# Crystal-field splitting of a Ni 3d shell by six neighbouring charges in NiO

## Problem

In the tight-binding method the potential of the neighbouring atoms enters the on-site block of the Hamiltonian. Take this potential to be that of six point charges around a Ni site in NiO, and find how it shifts and splits the one-electron levels of the site.

**Data and model**

- NiO is treated as cubic rock salt with lattice constant $a=$ 4.171 Å (compiled value, Peitao Liu 2019). A Ni site then has six O neighbours at distance $d=a/2$ along $\pm x,\pm y,\pm z$.
- Each neighbour is a point charge $-qe$ with the assumed value $q=$ 2. Other charges of the crystal are left out of the model.
- The 3d radial function is the model form $R(r)=N r^2e^{-\zeta r}$ with the assumed exponent $\zeta=$ 6.0 Å⁻¹.

**Conventions.** The elementary charge $e$ is positive, and the electron carries $-e$. Energies are potential energies of one electron, in SI form. Radial means are $\langle r^k\rangle=\int_0^\infty R^2r^{k+2}\,dr$, with $\langle r^0\rangle=1$. The pair $e_g$ consists of the orbitals $x^2-y^2$ and $3z^2-r^2$; the triplet $t_{2g}$ consists of $xy$, $yz$ and $zx$. The splitting is the signed difference $\Delta=E(e)-E(t_2)$, where the index $g$ is dropped for surroundings without an inversion centre. For the octahedron $\Delta$ is written $10Dq$.

**Questions**

1. Find the on-site matrix elements for s, p and d orbitals, and the value of $10Dq$.
2. Find the splitting if the same charges sit at the same distance on the corners of a tetrahedron or of a cube.
3. Find the change of $10Dq$ when $a$ shrinks by 1 % at fixed $q$ and $\zeta$.
4. The formula for $10Dq$ uses the potential in its form for $r<d$ at every $r$. Find the relative error that this causes in the model.

## Results

With the form of the potential for $r<d$, the s and p levels shift rigidly by

$$U_0=\frac{6qe^2}{4\pi\varepsilon_0 d},$$

and the d levels lie at

$$E(e_g)=\varepsilon_d+U_0+6Dq,\qquad E(t_{2g})=\varepsilon_d+U_0-4Dq,$$

$$\boxed{10Dq=\frac{5}{3}\,\frac{qe^2}{4\pi\varepsilon_0}\,\frac{\langle r^4\rangle}{d^5}}$$

where $\varepsilon_d$ is the level without the neighbours. The tetrahedral splitting is $-\tfrac49$ and the cubic one $-\tfrac89$ of the octahedral value at equal $q$, $d$ and $\langle r^4\rangle$.

The model gives the following energies in eV. The level columns are measured from the shifted centre of the d shell.

| Surroundings | Charges | Common shift | $e$ pair | $t_2$ triplet | $\Delta$ |
|---|---|---|---|---|---|
| Octahedron | 6 | 82.9 | 0.177 | −0.118 | 0.296 |
| Tetrahedron | 4 | 55.2 | −0.0789 | 0.0526 | −0.131 |
| Cube | 8 | 110 | −0.158 | 0.105 | −0.263 |

The contraction of the lattice raises $10Dq$ by 5.15 %. The error asked for in question 4 is a relative excess of about 2.0 × 10⁻⁴.

## Solution

### Step 1. Where the neighbours enter

Write the one-electron Hamiltonian as $H=H_{\rm at}+\Delta U$. Here $H_{\rm at}$ belongs to the isolated site, and $\Delta U$ is the potential energy due to the neighbours. For orbitals $a,b$ on one site that are orthonormal eigenfunctions of $H_{\rm at}$,

$$\langle a|H|b\rangle=\varepsilon_a\delta_{ab}+\langle a|\Delta U|b\rangle .$$

In the Bloch matrix $H_{ab}(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\langle a,\mathbf 0|H|b,\mathbf R\rangle$ this is the term $\mathbf R=\mathbf 0$. Its phase factor is 1, so the crystal field adds the same matrix at every $\mathbf k$.

The charges $-qe$ repel the electron. With their positions $\mathbf R_i=d\,\mathbf m_i$, where $\mathbf m_i$ are unit vectors,

$$\Delta U(\mathbf r)=\frac{qe^2}{4\pi\varepsilon_0}\sum_i\frac{1}{|\mathbf r-\mathbf R_i|}.$$

### Step 2. Expansion in harmonics

Let $\mathbf n=\mathbf r/r=(n_x,n_y,n_z)$. For $r<d$ the generating function of the Legendre polynomials gives

$$\Delta U=\frac{qe^2}{4\pi\varepsilon_0}\sum_{l=0}^\infty\frac{r^l}{d^{l+1}}\,A_l(\mathbf n),\qquad A_l(\mathbf n)=\sum_iP_l(\mathbf n\cdot\mathbf m_i).$$

Each $A_l$ is a spherical harmonic of degree $l$. The product of two orbitals with angular momenta $l_1$ and $l_2$ contains harmonics with $|l_1-l_2|\le l\le l_1+l_2$ and with $l_1+l_2+l$ even. By orthogonality no other $A_l$ contributes to their matrix element. The required terms are therefore:

- s with s: $l=0$;
- p with p: $l=0,2$;
- d with d: $l=0,2,4$;
- s with d: $l=2$.

For the octahedron the charges come in opposite pairs, so $A_l=0$ for odd $l$. The even terms follow from $P_2(c)=(3c^2-1)/2$, $P_4(c)=(35c^4-30c^2+3)/8$ and $n_x^2+n_y^2+n_z^2=1$:

$$A_0=6,\qquad A_2=2\cdot\frac{3\cdot1-3}{2}=0,$$

$$A_4=\frac{2}{8}\left(35S-30+9\right)=\frac{35}{4}\left(S-\frac35\right),\qquad S=n_x^4+n_y^4+n_z^4 .$$

From here to Step 6 the radial factor $r^l/d^{l+1}$ is used at all $r$.

### Step 3. The s and p levels

The s–s and p–p elements contain $A_0$ and $A_2$. Since $A_2=0$, what remains is the constant $A_0/d$:

$$\langle a|\Delta U|b\rangle=\frac{6qe^2}{4\pi\varepsilon_0d}\,\delta_{ab}=U_0\,\delta_{ab}.$$

The three p orbitals stay degenerate. The s–d elements vanish because $A_2=0$. The s–p and p–d elements vanish because they need odd $l$.

### Step 4. The d levels

The same constant $U_0$ shifts the d shell. The splitting comes from $A_4$, so the matrix of $S-\frac35$ in the five real d orbitals is needed.

**The matrix is diagonal.** $S$ is unchanged by each reflection $n_x\to-n_x$, $n_y\to-n_y$, $n_z\to-n_z$. The orbitals $xy$, $yz$ and $zx$ have mutually different sign patterns under these reflections, and both $e_g$ orbitals are even under all three. This leaves one possible off-diagonal element, between $x^2-y^2$ and $3z^2-r^2$. The exchange $x\leftrightarrow y$ preserves $S$ and reverses the sign of the first orbital alone, so this element is zero too.

**Degeneracy.** Permutations of the axes turn $xy$, $yz$ and $zx$ into each other, which makes their diagonal elements equal. The cyclic permutation $x\to y\to z\to x$ rotates the two $e_g$ orbitals among themselves by 120° in their function space. A diagonal $2\times2$ matrix that commutes with this rotation is a multiple of the unit matrix, so the $e_g$ elements are equal as well.

**The $t_{2g}$ element.** Let a bar denote the mean over the unit sphere. For even powers with $a+b+c=n$,

$$\overline{n_x^{2a}n_y^{2b}n_z^{2c}}=\frac{(2a-1)!!\,(2b-1)!!\,(2c-1)!!}{(2n+1)!!},\qquad(-1)!!=1 .$$

Thus $\overline{n_x^2n_y^2}=\frac1{15}$, and the density of the $xy$ orbital relative to a uniform one is $15n_x^2n_y^2$. With $\overline{n_x^6n_y^2}=\frac1{63}$ and $\overline{n_x^2n_y^2n_z^4}=\frac1{315}$,

$$\left\langle S-\frac35\right\rangle_{t_{2g}}=15\left(\frac2{63}+\frac1{315}\right)-\frac35=\frac{11}{21}-\frac35=-\frac{8}{105}.$$

**The $e_g$ element.** The densities of the five d orbitals add up to a uniform density, and $\overline{S}=\frac35$. The trace of the matrix is therefore zero:

$$3\left(-\frac8{105}\right)+2\left\langle S-\frac35\right\rangle_{e_g}=0,\qquad\left\langle S-\frac35\right\rangle_{e_g}=\frac4{35}.$$

Multiplication by $\frac{35}{4}$ gives the mean of $A_4$, which is $+1$ for $e_g$ and $-\frac23$ for $t_{2g}$. The level shifts relative to $U_0$ are

$$\delta E(e_g)=\frac{qe^2\langle r^4\rangle}{4\pi\varepsilon_0d^5},\qquad\delta E(t_{2g})=-\frac23\,\frac{qe^2\langle r^4\rangle}{4\pi\varepsilon_0d^5}.$$

Their difference is the boxed formula. One tenth of it is $Dq=\frac16\,qe^2\langle r^4\rangle/(4\pi\varepsilon_0d^5)$, so the two shifts are $+6Dq$ and $-4Dq$.

The $e_g$ lobes point at the negative charges and the $t_{2g}$ lobes point between them, in accordance with the signs.

### Step 5. Numbers for the octahedron

Normalisation of the model function requires $N^2=(2\zeta)^7/6!$. Hence

$$\langle r^4\rangle=\frac{(2\zeta)^7}{6!}\int_0^\infty r^{10}e^{-2\zeta r}\,dr=\frac{10!}{6!\,(2\zeta)^4}.$$

The quantities with their units are:

- $d=a/2=$ 2.086 Å, so $d^5=$ 39.45 Å⁵;
- $\langle r^4\rangle=$ 0.2431 Å⁴;
- $e^2/(4\pi\varepsilon_0)=$ 14.40 eV Å.

The common shift is

$$U_0=\frac{6\times 2\times 14.40\ \text{eV Å}}{2.086\ \text{Å}}= 82.9\ \text{eV}.$$

The splitting is

$$10Dq=\frac{5\times 2\times 14.40\ \text{eV Å}\times 0.2431\ \text{Å}^4}{3\times 39.45\ \text{Å}^5}= 0.296\ \text{eV}.$$

Relative to the shifted centre, the $e_g$ pair lies at 0.177 eV and the $t_{2g}$ triplet at −0.118 eV. The weighted sum $2(6Dq)+3(-4Dq)$ is zero, as the vanishing trace requires. These energies rest on the assumed $q$ and $\zeta$ and belong to the model.

### Step 6. Tetrahedron and cube

The eight corners of a cube lie in the directions $(\pm1,\pm1,\pm1)/\sqrt3$. In the sum over all signs the odd powers of each component cancel, which leaves

$$\sum_i(\mathbf n\cdot\mathbf m_i)^2=\frac83,\qquad\sum_i(\mathbf n\cdot\mathbf m_i)^4=\frac89\left[S+6\left(n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2\right)\right].$$

The square of $n_x^2+n_y^2+n_z^2=1$ gives $2(n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2)=1-S$. The second sum is thus $\frac89(3-2S)$, and

$$A_2^{\rm cube}=\frac{3\cdot\frac83-8}{2}=0,$$

$$A_4^{\rm cube}=\frac{35\cdot\frac89(3-2S)-30\cdot\frac83+24}{8}=-\frac{70}{9}\left(S-\frac35\right)=-\frac89A_4^{\rm oct}.$$

A tetrahedron occupies four alternate corners, for example those with a positive product of the three signs. The other four corners are their inversion images. For even $l$ both sets give the same $A_l$, so the tetrahedron has half the cubic value:

$$A_2^{\rm tet}=0,\qquad A_4^{\rm tet}=-\frac49A_4^{\rm oct}.$$

The d–d matrix has the same form as before, with these factors. This proves the ratios in the results and puts the $t_2$ triplet above the $e$ pair in both cases. The common shift is proportional to the number of charges, and within the s and p shells it is the whole effect, because $A_2=0$.

The tetrahedron lacks an inversion centre and keeps the odd term

$$A_3^{\rm tet}=\frac{20}{\sqrt3}\,n_xn_yn_z .$$

It does not act between two d orbitals, since $2+2+3$ is odd. It does couple p and d orbitals on the same site. With the normalised angular factors $\sqrt3\,n_z$ and $\sqrt{15}\,n_xn_y$, the angular part of the element between $p_z$ and $d_{xy}$ is

$$\sqrt{45}\,\frac{20}{\sqrt3}\,\overline{n_x^2n_y^2n_z^2}=\frac{20\sqrt{15}}{105}=\frac{4\sqrt{15}}{21}.$$

The levels in the table are those of the d–d block without this coupling.

### Step 7. Contraction of the lattice

At fixed $q$ and $\zeta$ the splitting is proportional to $d^{-5}$, and hence to $a^{-5}$. A fractional contraction $s$ changes it by

$$\frac{10Dq(s)}{10Dq(0)}-1=(1-s)^{-5}-1 .$$

For $s=$ 1 % this is 5.15 %, and $10Dq$ rises from 0.2957 eV to 0.3110 eV.

### Step 8. The part of the orbital beyond the neighbours

For $r>d$ the radial factor of the term $l=4$ is $d^4/r^5$ instead of $r^4/d^5$. The angular part is unchanged. The boxed formula therefore exceeds the splitting with the full radial factor by the fraction

$$\delta=\frac{d^5}{\langle r^4\rangle}\int_d^\infty R^2r^2\left(\frac{r^4}{d^5}-\frac{d^4}{r^5}\right)dr$$

of the boxed value. With $X=2\zeta d$ and repeated integration by parts,

$$\delta=e^{-X}\left[\sum_{k=0}^{10}\frac{X^k}{k!}-\frac{X^9+X^{10}}{10!}\right]=e^{-X}\left[\sum_{k=0}^{8}\frac{X^k}{k!}+\frac{9X^9}{10!}\right].$$

Here $X=$ 25.0 and $\delta=$ 2.0 × 10⁻⁴. The form for $r<d$ thus changes the model's splitting by less than one part in a thousand.

The two curves separate towards small $\zeta$, where the orbital is more extended and the boxed formula gives too large a splitting. They show $10Dq$ of the octahedron against $\zeta$, from the boxed formula and with the full radial factor, at fixed $q=$ 2 and $a=$ 4.171 Å. At the assumed $\zeta=$ 6.0 Å⁻¹, marked by the vertical line, they can no longer be told apart.

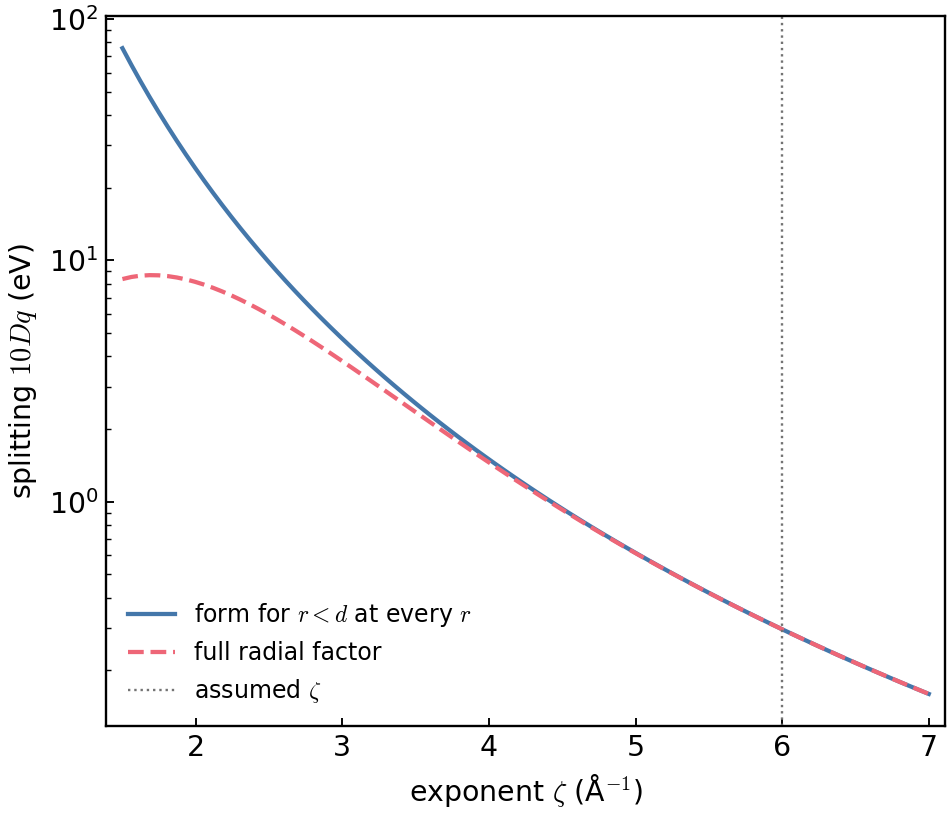

